## Optimal sharing of inspection capacity among process steps

Several process steps share a pool of inspection tools. Measuring more lots at one step shortens its undetected excursions, but takes tool time from the other steps. The sampling fractions that minimise the total expected loss follow from a convex problem with one capacity constraint and an upper limit of 1 on each fraction.

### Premises and notation

There are $K$ steps, numbered $i=1,\dots,K$. Rates are per week and tool times are in hours. For step $i$:

- $v_i$ is the number of lots processed per week;
- $t_i$ is the tool time needed to inspect one lot;
- $f_i$ is the sampling fraction, with $0<f_i\le 1$;
- $r_i$ is the expected number of excursions that start per week;
- $a_i$ is the expected loss per affected lot, in wafers;
- $P_i$ is the probability that inspection of an affected lot raises an alarm, with $0<P_i\le 1$.

All these quantities are positive. The derivation uses the following premises.

1. Each lot is selected for inspection with probability $f_i$, independently of the other lots and of its condition.
2. An excursion affects every lot processed at its step from its start until its alarm. Given the selections, alarms on different lots are independent.
3. The result of an inspection is known before the next lot is processed at the step. An alarm ends the excursion, and the lot that raises the alarm counts as affected.
4. The values $r_i$, $a_i$, $P_i$, $v_i$ and $t_i$ do not depend on the sampling fractions. Each excursion has its own alarm, and the losses of excursions that overlap are added. The expected loss of an excursion does not depend on how many excursions start.
5. Every tool can inspect lots from every step. The pool provides $C$ hours per week, and the expected load must not exceed $C$. False alarms carry no loss.

### The loss rate

Consider one excursion at step $i$. A lot processed during it raises the alarm if it is selected and if its inspection detects the excursion. By premises 1 and 2 this has probability

$$q_i=P_i f_i$$

for each lot, independently. Let $N_i$ be the number of affected lots, including the one that raises the alarm. More than $n$ lots are affected when the first $n$ lots all fail to raise it, so

$$\Pr(N_i>n)=(1-q_i)^n .$$

The mean of a positive integer variable is the sum of these tail probabilities:

$$\mathrm{E}[N_i]=\sum_{n=0}^{\infty}(1-q_i)^n=\frac{1}{q_i}=\frac{1}{P_i f_i}.$$

The expected loss per excursion is therefore $a_i/(P_i f_i)$. Assign each loss to the week in which its excursion starts. With $r_i$ excursions expected per week, premise 4 gives the total expected loss per week,

$$L(f)=\sum_{i=1}^{K}\frac{r_i a_i}{P_i f_i}.$$

### The constrained problem

On average $v_i f_i$ lots per week are inspected at step $i$, each for a time $t_i$. The expected load of the pool is thus $\sum_i v_i t_i f_i$. Define

$$A_i=\frac{r_i a_i}{P_i},\qquad c_i=v_i t_i .$$

Here $A_i$ is the loss rate of step $i$ when every lot is inspected, and $c_i$ is the tool time per week which that would take. The problem is

$$\text{minimise}\quad L(f)=\sum_i\frac{A_i}{f_i}\quad\text{subject to}\quad \sum_i c_i f_i\le C,\qquad 0<f_i\le 1 .$$

If $C\ge\sum_i c_i$, all fractions can equal 1. Since each term $A_i/f_i$ decreases with $f_i$, this is then the optimum. The rest of the derivation takes the case of scarce capacity,

$$0<C<\sum_i c_i .$$

### Charging for tool time

Let $\mu>0$ be a price in wafers per tool hour. Add the price of the tool time to the loss of one step:

$$\varphi_i(f)=\frac{A_i}{f}+\mu c_i f,\qquad 0<f\le 1 .$$

Completing the square gives

$$\varphi_i(f)=2\sqrt{\mu A_i c_i}+\left(\sqrt{\frac{A_i}{f}}-\sqrt{\mu c_i f}\right)^2 .$$

The square vanishes at $f=\sqrt{A_i/(\mu c_i)}$ and is positive at every other $f>0$. Two cases follow.

- If $A_i\le\mu c_i$, this point lies in the allowed interval and is the unique minimiser.
- If $A_i>\mu c_i$, it lies above 1. For every allowed $f$,

$$\varphi_i'(f)=-\frac{A_i}{f^2}+\mu c_i\le -A_i+\mu c_i<0 ,$$

so $\varphi_i$ decreases throughout the interval and its unique minimiser is $f=1$.

With the abbreviations

$$w_i=\sqrt{\frac{A_i}{c_i}}=\sqrt{\frac{r_i a_i}{P_i v_i t_i}},\qquad s=\frac{1}{\sqrt{\mu}},$$

both cases read

$$f_i^*=\min(1,\;s\,w_i).$$

### The price that fills the capacity

The load belonging to a scale factor $s$ is

$$G(s)=\sum_i c_i\min(1,\;s\,w_i).$$

This function is continuous, and $G(0)=0$. It increases strictly as long as at least one step has $s w_i<1$, which holds until $s=1/\min_i w_i$. There it reaches $\sum_i c_i$. Hence for scarce capacity there is one and only one $s>0$ with

$$G(s)=C .$$

Take this $s$, the price $\mu=1/s^2$ and the fractions $f_i^*$. For any fractions $f$ that satisfy the constraints,

$$
\begin{aligned}
L(f)&\ge L(f)+\mu\Big(\sum_i c_i f_i-C\Big)\\
&=\sum_i\varphi_i(f_i)-\mu C\\
&\ge\sum_i\varphi_i(f_i^*)-\mu C\\
&=L(f^*)+\mu\Big(\sum_i c_i f_i^*-C\Big)=L(f^*).
\end{aligned}
$$

The first line holds because the bracket is not positive. The third uses the minimum of each $\varphi_i$, and the last uses $G(s)=C$. Thus $f^*$ is a global minimiser. Equality requires $\varphi_i(f_i)=\varphi_i(f_i^*)$ for every $i$. Since each minimiser is unique, so is the optimal set of fractions.

The result is

$$\boxed{f_i^*=\min\!\left(1,\;s\sqrt{\frac{r_i a_i}{P_i v_i t_i}}\right),\qquad \sum_i v_i t_i f_i^*=C .}$$

Among steps with fractions below 1, the fractions are proportional to $\sqrt{r_i a_i/(P_i v_i t_i)}$. The other steps have every lot inspected.

### Capping and resharing

The scale factor can be found in a finite number of rounds. Let $U$ be the set of steps not yet capped, initially all steps. The capacity left for $U$ and the corresponding scale factor are

$$C_U=C-\sum_{i\notin U}c_i,\qquad s_U=\frac{C_U}{\sum_{i\in U}c_i w_i}=\frac{C_U}{\sum_{i\in U}\sqrt{A_i c_i}} .$$

The trial fractions $s_U w_i$ use up $C_U$. Let $J$ be the set of steps in $U$ for which $s_U w_i>1$. If $J$ is empty, stop. Otherwise set the fractions in $J$ to 1, remove $J$ from $U$ and repeat.

It must be shown that a capped step never has to be released. First, $J$ cannot be all of $U$. If it were, then

$$C_U=\sum_{i\in U}c_i s_U w_i>\sum_{i\in U}c_i ,$$

which would imply $C>\sum_i c_i$, contrary to scarce capacity. So a non-empty set $V=U\setminus J$ remains. Its scale factor is

$$
\begin{aligned}
s_V&=\frac{C_U-\sum_{i\in J}c_i}{\sum_{i\in V}c_i w_i}\\
&=\frac{s_U\sum_{i\in V}c_i w_i+\sum_{i\in J}c_i(s_U w_i-1)}{\sum_{i\in V}c_i w_i}\\
&=s_U+\frac{\sum_{i\in J}c_i(s_U w_i-1)}{\sum_{i\in V}c_i w_i}>s_U .
\end{aligned}
$$

The second line inserts $C_U=s_U\sum_{i\in U}c_i w_i$ and splits the sum over $U$ into $J$ and $V$. The last term is the tool time released by capping, divided by the weight of the steps that receive it. Since the scale factor rises, every step capped earlier still satisfies $s w_i>1$.

Each round that does not stop caps at least one step and leaves at least one uncapped. The procedure therefore ends after at most $K$ rounds. At its end the capped steps have $s w_i>1$, the others have $s w_i\le 1$, and the load equals $C$. These are the conditions $f_i=\min(1,s w_i)$ and $G(s)=C$, so the procedure ends at the optimum.

### Minimum loss and value of capacity

Let $U$ now be the final uncapped set. Its fractions are $f_i^*=s w_i$, and

$$\frac{A_i}{s w_i}=\frac{\sqrt{A_i c_i}}{s}.$$

Inserting $s=C_U/\sum_{i\in U}\sqrt{A_i c_i}$ gives the minimum loss rate

$$L^*=\sum_{i\notin U}A_i+\frac{\left(\sum_{i\in U}\sqrt{A_i c_i}\right)^2}{C_U}.$$

While the set $U$ stays the same, $dC_U/dC=1$, and therefore

$$\frac{dL^*}{dC}=-\frac{\left(\sum_{i\in U}\sqrt{A_i c_i}\right)^2}{C_U^2}=-\frac{1}{s^2}=-\mu .$$

The price $\mu$ is thus the rate at which expected loss falls when tool time is added.

For comparison, equal fractions $f_i=C/\sum_j c_j$ use the same capacity and give

$$L_{\text{eq}}=\frac{\left(\sum_i A_i\right)\left(\sum_i c_i\right)}{C}.$$

Because the optimum is unique, $L_{\text{eq}}>L^*$ unless the optimal fractions are themselves equal. With scarce capacity, equal optimal fractions lie below 1, which requires all $w_i$ to be equal.

### Illustration: overlay tools shared among metal layers

Consider a model line in which two overlay tools serve five metal layers, M1 to M5. Together the tools provide $C=$ 300 hours per week. The lot flows and measurement times are given conditions of the example. The excursion rates, losses per affected lot and detection probabilities are assumed parameters. An excursion here is a shift in overlay error that persists until an alarm.

| Layer | $v_i$ (lots/week), given | $t_i$ (h/lot), given | $r_i$ (1/week), assumed | $a_i$ (wafers/lot), assumed | $P_i$, assumed |
|---|---:|---:|---:|---:|---:|
| M1 | 400 | 0.30 | 0.80 | 12 | 0.6 |
| M2 | 400 | 0.25 | 0.50 | 12 | 0.8 |
| M3 | 400 | 0.25 | 0.20 | 5 | 0.8 |
| M4 | 300 | 0.20 | 0.10 | 4 | 0.8 |
| M5 | 200 | 0.20 | 0.05 | 4 | 0.9 |

From these values follow the full-inspection times $c_i$, the full-inspection loss rates $A_i$ and the weights $w_i$.

| Layer | $c_i$ (h/week) | $A_i$ (wafers/week) | $w_i$ (wafers$^{1/2}$ h$^{-1/2}$) |
|---|---:|---:|---:|
| M1 | 120 | 16 | 0.365 |
| M2 | 100 | 7.50 | 0.274 |
| M3 | 100 | 1.25 | 0.112 |
| M4 | 60 | 0.500 | 0.0913 |
| M5 | 40 | 0.222 | 0.0745 |

Measuring every lot would take 420 hours per week, which exceeds $C$. Capacity is scarce, and the capping procedure applies. Its trial fractions are as follows.

| Layer | Round 1 | Round 2 | Round 3 |
|---|---:|---:|---:|
| M1 | 1.21 | 1 (capped) | 1 (capped) |
| M2 | 0.904 | 1.05 | 1 (capped) |
| M3 | 0.369 | 0.428 | 0.455 |
| M4 | 0.301 | 0.349 | 0.372 |
| M5 | 0.246 | 0.285 | 0.304 |

In round 1 the trial fraction of M1 exceeds 1. Capping M1 releases 24.7 hours per week for the other layers. This raises the trial fraction of M2 above 1 in round 2, so M2 is capped as well. The remaining capacity is

$$C_U=C-c_1-c_2,$$

which equals 80 hours per week. It is shared among M3, M4 and M5 with the scale factor $s=$ 4.07 h$^{1/2}$ wafers$^{-1/2}$. All three fractions are below 1, and the procedure stops.

The optimal plan measures every lot at M1 and M2, 45.5 % of the lots at M3, 37.2 % at M4 and 30.4 % at M5. The tool times of the last three layers are 45.5, 22.3 and 12.1 hours per week.

How does the optimal plan change with the capacity of the pool? The plot shows the fractions $f_i^*$ against $C$, with the lot flows, measurement times and assumed parameters of the five layers held fixed; the vertical line marks the example's 300 hours per week. As capacity grows, the layers reach full inspection one after another in order of decreasing $w_i$, and each time the fractions still below 1 begin to rise more steeply.

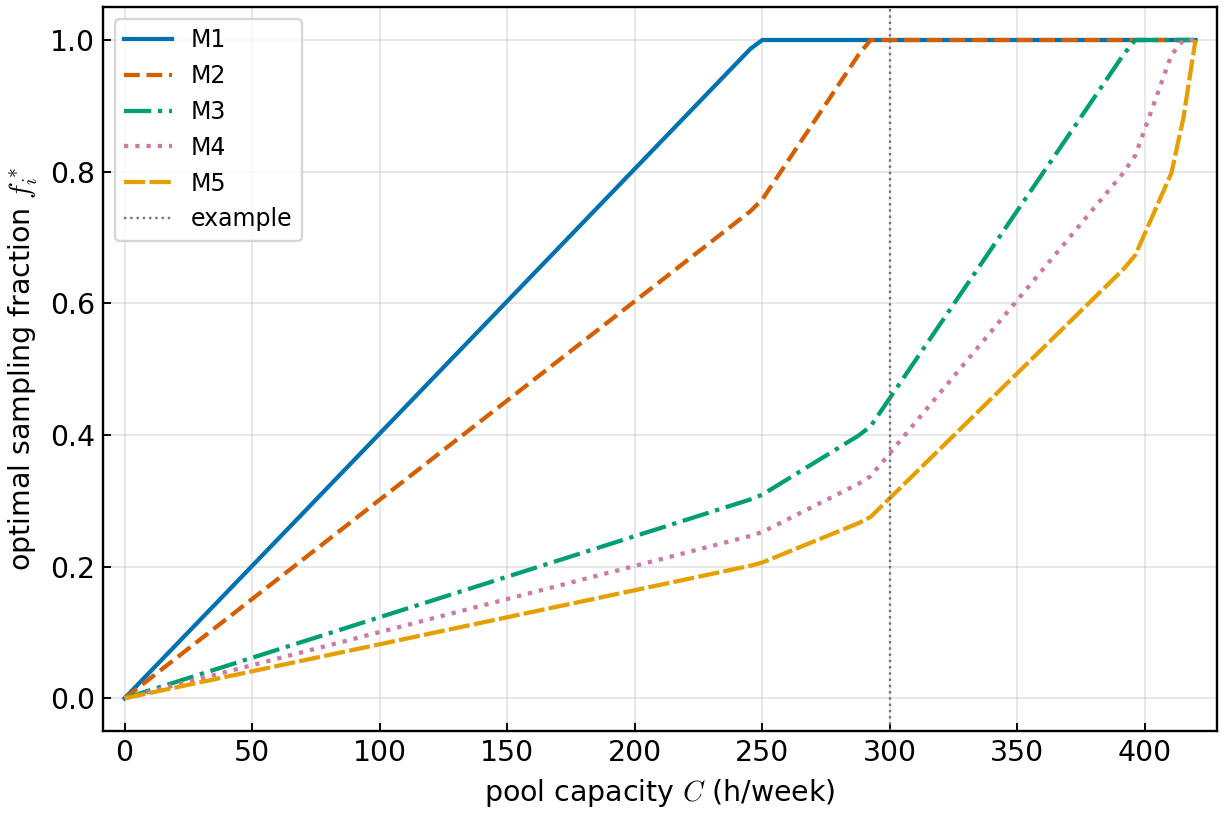

The expected loss is $L^*=$ 28.3 wafers per week. Equal fractions of 71.4 % at all layers would use the same tool time and give $L_{\text{eq}}=$ 35.7 wafers per week. In this model, optimal sharing reduces the expected loss by 20.6 %.

The value of additional tool time at the optimum is $\mu=1/s^2=$ 0.0603 wafers per hour. For an addition of 10 hours per week the capped set stays the same, and the formula for $L^*$ gives a reduction of 0.536 wafers per week. This is less than the 0.603 wafers per week obtained by multiplying the initial price by the added time, because $\mu$ falls as capacity grows.